Breathing of a large skyrmion: which way does the frequency move?

The question. A skyrmion of radius R and helicity ψ breathes in an oscillator's free layer, of thickness t and magnetization Ms, at the angular frequency

ω = γ √(E_RR E_ψψ)/(4π Ms t R).  (1)

Subscripts on the energy E denote derivatives, here taken at equilibrium. How does ω respond to the Dzyaloshinskii–Moriya constant D, the anisotropy K, a perpendicular field B and the thickness?

On the premises. Units are SI, τ is time and γ > 0. The unit magnetization obeys dm/dτ = −γ m × B_eff, without damping or current, in an unbounded film, uniform through its thickness. It has polar angle θ and azimuth φ = χ + ψ, where r and χ are polar coordinates in the plane. The core points down; the surroundings and positive B point up. Magnetostatics is taken as a local correction to the uniaxial anisotropy Ku, so that K = Ku − μ₀Ms²/2 > 0. With exchange stiffness A, D > 0 and θ′ = ∂θ/∂r, the energy density is

w = A(θ′² + sin²θ/r²) + K sin²θ + D cos ψ (θ′ + sin θ cos θ/r) + Ms B(1 − cos θ).

The wall keeps the profile cos θ = tanh u, with u = (r − R)/Δ and Δ = √(A/K). It is thin, R ≫ Δ: integrals across it run over all u, and a remaining factor 1/r becomes 1/R.

On "conjugate". The precession equation follows from the Lagrangian density (Ms/γ)(1 − cos θ) ∂φ/∂τ − w. Since ∫(1 − cos θ) r dr = R² + π²Δ²/12, and the constant contributes a total time derivative,

L = (2π Ms t/γ) R² dψ/dτ − E.

The momentum conjugate to ψ is thus proportional to the reversed area. With G = 4π Ms t R/γ, the equations of motion are

G dR/dτ = −E_ψ,  G dψ/dτ = E_R.

Linearizing about a minimum with E_Rψ = 0 gives ω² = E_RR E_ψψ/G², which is (1).

On the two stiffnesses. Use sin θ = sech u, θ′ = −(sech u)/Δ, ∫sech²u du = 2 and ∫sech u du = π. Terms odd in u vanish, leaving, up to a constant,

E = 2πt [(4√(AK) − πD cos ψ)R + 2(Δ/R)A + Ms B R²].  (2)

Wall tension pulls the ring inward, and the exchange term 2(Δ/R)A resists. Define ρ = R/Δ, η = πD/(4√(AK)) < 1, B_K = (2/Ms)K and b = B/B_K. The minimum has ψ = 0, where E_Rψ vanishes, and

2(1 − η) + 2bρ = 1/ρ².  (3)

There E_RR = 8πKt(1/ρ³ + b) and E_ψψ = 8πAtηρ, so

ω = γB_K √[η(1 + bρ³)]/ρ².  (4)

At zero field ρ = ρ₀ = 1/√[2(1 − η)], so a thin wall requires η near 1, and

ω = 2γA√η/(Ms R²) = 2γB_K √η (1 − η).  (5)

Write S_x = ∂ ln ω/∂ ln x for the zero-field response to a parameter x.

Raise D. The helicity is held more firmly, which favors a higher frequency. But the wall tension falls and the ring grows, which lowers ω through 1/R². From (5),

S_D = 1/2 − η/(1 − η).

The second effect wins for η > 1/3, so a large skyrmion slows down.

Raise K. The wall costs more, the ring shrinks, and ω should rise. Since B_K ∝ K and η ∝ 1/√K,

S_K = 1 − S_D/2 = 3/4 + η/[2(1 − η)] > 0.

Apply a field. Positive B squeezes the core and adds to E_RR; both raise ω. To first order (3) gives δρ/ρ₀ = −bρ₀³. In (4), the factor 1/ρ² then contributes 2bρ₀³ and the square root bρ₀³/2:

δω/ω = (5/2)bρ₀³.

Negative B lowers ω, which reaches zero at bρ³ = −1. By (3) this happens at ρ = √3 ρ₀, in the field B_c = −B_K/(3√3 ρ₀³). Beyond it (2) has no minimum.

Thicken the film. At fixed A, K, D and Ms, both E and G are proportional to t, so ω is unchanged despite the t in (1). Assume instead that D and Ku arise at an interface and scale as 1/t. With k = (Ku − K)/K, the logarithmic derivatives of K and η with respect to t are −(1 + k) and (k − 1)/2. For k > 1 a thicker film has smaller K and larger η, and both slow a large skyrmion:

S_t = −(1 + k) + (k − 1)S_D/2.

On the sizes. For a model free layer of the CoFeB kind, assume A = 10 pJ/m, K = 100 kJ/m³, D = 1.25 mJ/m², Ms = 1000 kA/m, t = 1 nm and γ = 1.76 × 10¹¹ rad/(s T). Then η = 0.9817, k = 6.28 and Δ = 10 nm. At zero field R = 52.3 nm and f = ω/2π = 203 MHz. The responses are S_D = −53.3, S_K = 27.6 and S_t = −148.

Each row makes one change and compares the first-order prediction with the solution of (3) and (4).

Change | δf/f, first order | δf/f, solved | New R
D up 0.5 % | -26.6 % | -26.7 % | 61.2 nm
K up 0.5 % | +13.8 % | +13.8 % | 49.0 nm
B = +0.1 mT | +17.9 % | +16.8 % | 49.1 nm
B = −0.1 mT | -17.9 % | -19.6 % | 57.0 nm
t up 0.1 %, interface scaling | -14.8 % | -14.8 % | 56.7 nm

In every row the frequency moves opposite to the radius. The negative field lowers f by more than the positive field raises it, and the model's breathing frequency falls to zero at B_c = −0.268 mT.

The frequency bends below the first-order line for either sign of the field and drops steeply toward zero as B approaches B_c, at the left end of the plot. The curves show f against B for the model layer, with η = 0.9817 and Δ = 10 nm held fixed. The line δω/ω = (5/2)bρ₀³ touches the solution of (3) and (4) at the zero-field value of 203 MHz but misses this rapid softening.

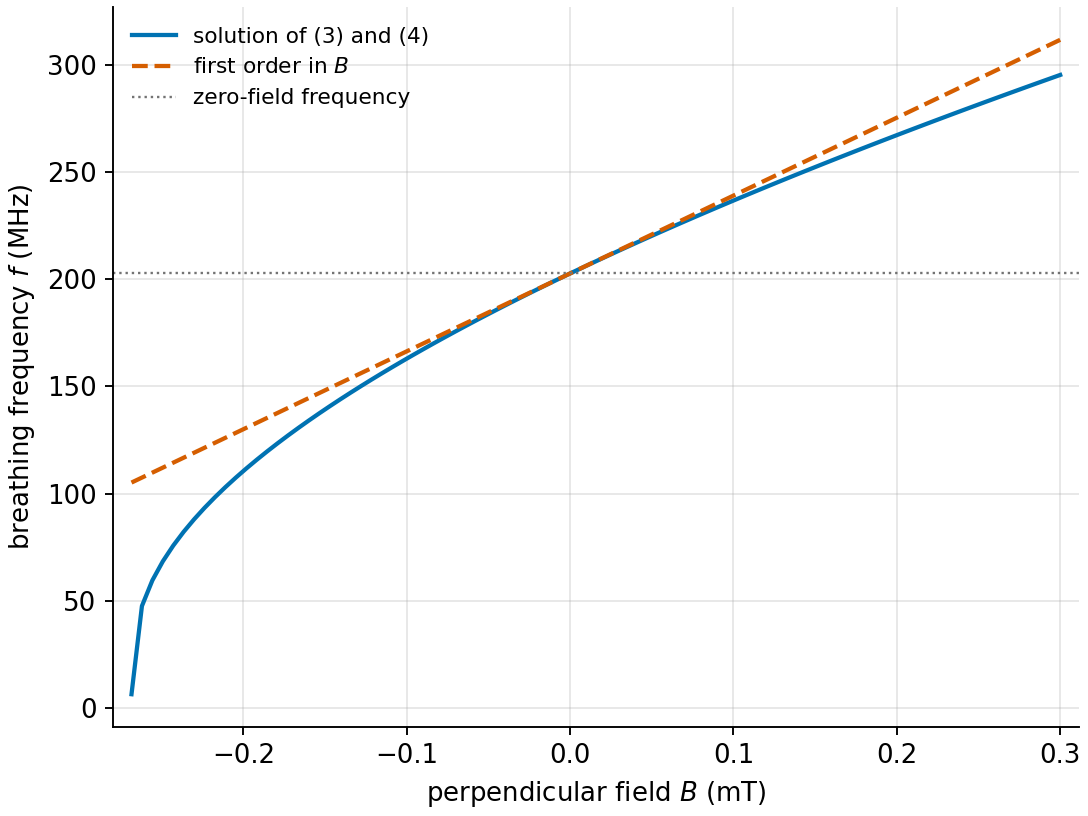

